# Luttinger–Peierls transition of the spinless Holstein chain

## Statement

A half-filled chain of spinless electrons couples to one Einstein oscillator per site. Let $t>0$ be the hopping amplitude, $\omega_0$ the oscillator frequency, $E_p$ the polaron energy and $g^2=E_p/\hbar\omega_0$. At zero temperature, for $g^2\gg1$ and $t\ll\hbar\omega_0$, the low-energy electrons form a $t$–$V$ chain with

$$t^*=t\,e^{-E_p/\hbar\omega_0},\qquad V=\frac{t^2}{E_p},\qquad \Delta=\frac{V}{2t^*}.$$

For $\Delta\le1$ the chain is a metallic Luttinger liquid with

$$K=\frac{\pi}{2\,[\pi-\arccos\Delta]} .$$

Umklapp scattering has a scaling dimension $d_u$ of four times $K$. The metal ends at $K=1/2$ in a Kosterlitz–Thouless transition, on the line

$$\boxed{\frac{t}{E_p}=2\,e^{-E_p/\hbar\omega_0}}$$

The metal lies at smaller $t/E_p$. At larger $t/E_p$ the ground state is a Peierls insulator with a period of two sites.

## Premises

The Hamiltonian of a long open chain is

$$H=-t\sum_j(c_{j+1}^\dagger c_j+\text{h.c.})+\hbar\omega_0\sum_j b_j^\dagger b_j-g\hbar\omega_0\sum_j n_j(b_j+b_j^\dagger),$$

with $n_j=c_j^\dagger c_j$ and one electron per two sites. Full spin polarisation leaves one fermion species, so $n_j^2=n_j$. The effective Hamiltonian is expanded to a fixed finite order in $t$, and the boundary is taken in the limit $g^2\to\infty$.

## Proof

### 1. Polaron transformation

Let $U=\exp[g\sum_j n_j(b_j^\dagger-b_j)]$ and $D_j=\exp[g(b_j^\dagger-b_j)]$. Then

$$U^\dagger b_jU=b_j+gn_j,\qquad U^\dagger c_jU=c_jD_j .$$

Inserting the shifted oscillators and using $n_j^2=n_j$ gives

$$U^\dagger HU=\hbar\omega_0\sum_j b_j^\dagger b_j-E_p\sum_jn_j-t\sum_j(c_{j+1}^\dagger c_jD_{j+1}^\dagger D_j+\text{h.c.}).$$

The second term is constant at fixed electron number. At $t=0$ the lowest states contain no transformed phonons. Since $D_j$ creates a coherent state,

$$|\langle m|D_j|0\rangle|^2=|\langle m|D_j^\dagger|0\rangle|^2=e^{-g^2}\frac{g^{2m}}{m!}.$$

In first order each hop contributes a factor $e^{-g^2/2}$ from each of its two sites, hence $t^*=te^{-g^2}$.

### 2. Second order: the repulsion

An electron next to an empty site can hop there, leaving $m$ and $n$ phonons on the two sites, and hop back. With $k=m+n\ge1$, the binomial theorem gives

$$\sum_{m+n=k}\frac{g^{2(m+n)}}{m!\,n!}=\frac{(2g^2)^k}{k!}.$$

The energy of a bond with one electron is therefore lowered by

$$\frac{t^2}{\hbar\omega_0}e^{-2g^2}S(2g^2),\qquad S(x)=\sum_{k\ge1}\frac{x^k}{k\,k!}=\mathrm{Ei}(x)-\gamma-\ln x,$$

where $\gamma$ is Euler's constant. Empty and doubly occupied bonds gain nothing. One-electron bonds are counted by $n_j+n_{j+1}-2n_jn_{j+1}$, so the bond energy is

$$V_2\left[n_jn_{j+1}-\tfrac12(n_j+n_{j+1})\right]=V_2(n_j-\tfrac12)(n_{j+1}-\tfrac12)-\tfrac14V_2,$$

$$V_2=\frac{2t^2}{\hbar\omega_0}e^{-2g^2}S(2g^2).$$

Since $S'(x)=(e^x-1)/x$, l'Hôpital's rule gives $xe^{-x}S(x)\to1$ as $x\to\infty$. With $x=2g^2$,

$$V_2\to\frac{2t^2}{\hbar\omega_0}\,\frac{1}{2g^2}=\frac{t^2}{E_p}=V .$$

### 3. The remaining terms

Two successive hops can also return to the phonon vacuum if they share one site. Phonons can then be excited on the shared site alone. The two orders of hopping, with the middle site empty or filled, combine into

$$-t_3\sum_j\left[c_{j+2}^\dagger(1-2n_{j+1})c_j+\text{h.c.}\right],\qquad t_3=\frac{t^2}{\hbar\omega_0}e^{-2g^2}S(g^2).$$

For large $g^2$, $t_3/V\to e^{-g^2}$, which vanishes in the limit. Hops on bonds without a common site cannot absorb each other's phonons.

For the higher orders, follow a line $t=2\lambda E_pe^{-g^2}$ with fixed $\lambda>0$. On it $V/2t^*=\lambda$ and $t/\hbar\omega_0=2\lambda g^2e^{-g^2}\to0$. The operators $D_j$ are unitary and each excited state costs at least $\hbar\omega_0$. By the linked-cluster theorem, the local terms of order $n\ge3$ are thus bounded by a constant times $t^n/(\hbar\omega_0)^{n-1}$. Relative to $V$ this is

$$g^2\left(\frac{t}{\hbar\omega_0}\right)^{n-2}\to0 .$$

What remains, apart from constants, is

$$H_{\rm eff}=-t^*\sum_j(c_{j+1}^\dagger c_j+\text{h.c.})+V\sum_j(n_j-\tfrac12)(n_{j+1}-\tfrac12).$$

### 4. Spin chain and Luttinger parameter

The Jordan–Wigner transformation sets $n_j=S_j^z+\tfrac12$. Rotating every second spin by $\pi$ about $z$ reverses the sign of the hopping term, so

$$H_{\rm eff}=2t^*\sum_j\left(S_j^xS_{j+1}^x+S_j^yS_{j+1}^y+\Delta S_j^zS_{j+1}^z\right).$$

Half filling means zero magnetisation. For $0\le\Delta\le1$ the Bethe-ansatz solution of this XXZ chain is gapless, with the stated $K(\Delta)$. Its low-energy Hamiltonian is

$$H_{\rm LL}=\frac{\hbar u}{2\pi}\int dx\left[K(\partial_x\theta)^2+\frac{(\partial_x\phi)^2}{K}\right],\qquad [\phi(x),\partial_y\theta(y)]=i\pi\delta(x-y),$$

where $u$ is the sound velocity.

### 5. Dimension of umklapp scattering

Each Fourier mode of $\phi$ is a harmonic oscillator with zero-point variance $\pi K/(2|q|)$. With a short-distance cutoff $\alpha$,

$$\langle[\phi(x)-\phi(0)]^2\rangle=K\int_0^\infty\frac{dq}{q}e^{-\alpha q}(1-\cos qx)=\frac K2\ln\left(1+\frac{x^2}{\alpha^2}\right).$$

For this Gaussian field the correlator of $e^{i\beta\phi}$ falls as $x^{-\beta^2K/2}$. An operator of dimension $d$ has a correlator falling as $x^{-2d}$, so $d=\beta^2K/4$.

Moving one electron between the Fermi points gives $e^{2i\phi}$, of dimension $K$. This term alternates from site to site and cannot enter a translation-invariant Hamiltonian. Moving two electrons transfers $4k_F$, a reciprocal-lattice vector at half filling. The resulting umklapp term $\cos4\phi$ is allowed and has dimension $d_u$, four times $K$.

### 6. The transition

Let $y$ be the umklapp amplitude, $\ell$ the logarithm of the length scale and $c>0$ a cutoff-dependent constant. With $z=d_u-2$, the Kosterlitz equations near $K=1/2$ and $y=0$ are

$$\frac{dy}{d\ell}=-zy,\qquad \frac{dz}{d\ell}=-4cy^2 .$$

They conserve $C=z^2-4cy^2$. If $z\ge2\sqrt c\,|y|$, umklapp flows to zero and $z$ flows to $\sqrt C$. For any other start with $y\neq0$, $|y|$ eventually grows. The metal therefore ends where the renormalised $K$ equals $1/2$.

Symmetry fixes this point independently. At $\Delta=1$ the spin chain is rotationally invariant. The staggered part of $S^z$ has dimension $K$, and that of $S^+$, proportional to $e^{i\theta}$, has dimension $K^{-1}/4$ by the duality $\phi\leftrightarrow\theta$, $K\leftrightarrow1/K$. Their equality requires $K=1/2$.

The Bethe-ansatz $K$ is the renormalised value, so just below $\Delta=1$

$$C=(d_u-2)^2\simeq\frac{8}{\pi^2}(1-\Delta).$$

This invariant vanishes linearly, so the vanishing corrections of step 3 shift the critical $\Delta$ by an amount that also vanishes. Setting $V=2t^*$ gives

$$\frac{t^2}{E_p}=2te^{-E_p/\hbar\omega_0}\quad\Longrightarrow\quad\frac t{E_p}=2e^{-E_p/\hbar\omega_0}.$$

Because $V\propto t^2$ and $t^*\propto t$, the metal is on the side of smaller $t$.

For $\Delta>1$ the XXZ chain has a gap and two Néel-ordered ground states, which are charge-density waves of the electrons. In an energy eigenstate $\langle[b_j,H]\rangle=0$, hence $\langle b_j\rangle=g\langle n_j\rangle$. The alternating charge therefore carries an alternating lattice displacement, which is the Peierls order. $\blacksquare$

## Numerical illustration

Consider a model of a fully spin-polarised narrow-band oxide chain at half filling and zero temperature. Its assumed parameters are $\hbar\omega_0=$ 60 meV and $E_p=$ 240 meV, so $g^2=$ 4.00. The boundary formula gives a critical hopping of 8.79 meV. Two assumed hopping amplitudes are compared:

| $t$ (meV) | $t^*$ (meV) | $V$ (meV) | $\Delta$ | $K$ | Phase |
|---|---|---|---|---|---|
| 5 | 0.0916 | 0.104 | 0.569 | 0.722 | Luttinger liquid |
| 12 | 0.220 | 0.600 | 1.36 | – | Peierls insulator |

In the first chain umklapp has dimension $d_u=$ 2.89, above 2, and is irrelevant.

Replacing $V$ by the full second-order sum $V_2$, still without the three-site term, moves the critical hopping to

$$t_c=\frac{\hbar\omega_0e^{g^2}}{S(2g^2)},$$

which is 7.48 meV. Both chains keep their phases.

The full second-order sum gives a lower critical hopping than the boundary formula throughout the plotted range, and the two curves draw together as $E_p$ grows. Both are plotted against $E_p$ at fixed $\hbar\omega_0=$ 60 meV, with the metal below each curve and the Peierls insulator above. The two chains of the table, at $E_p=$ 240 meV, lie on opposite sides of both curves.

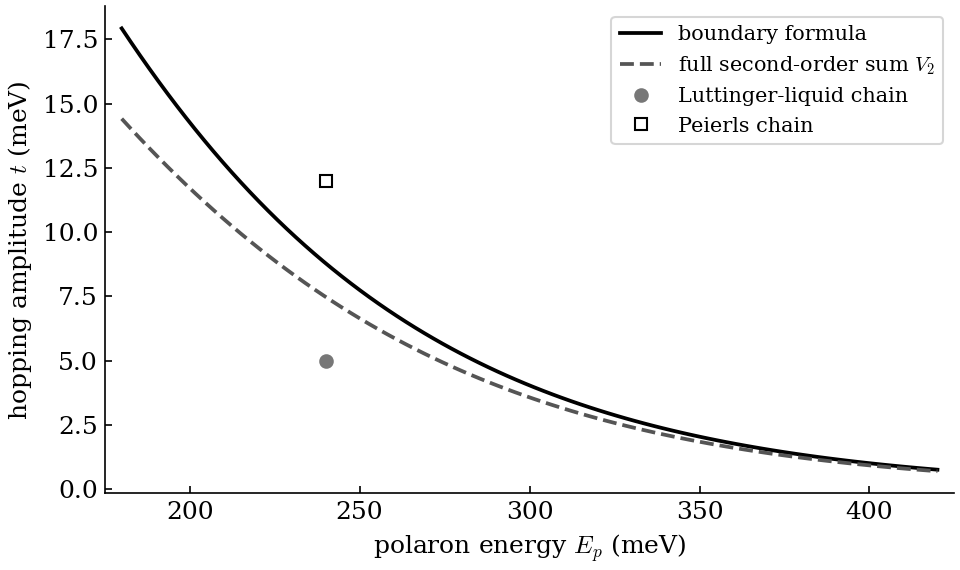

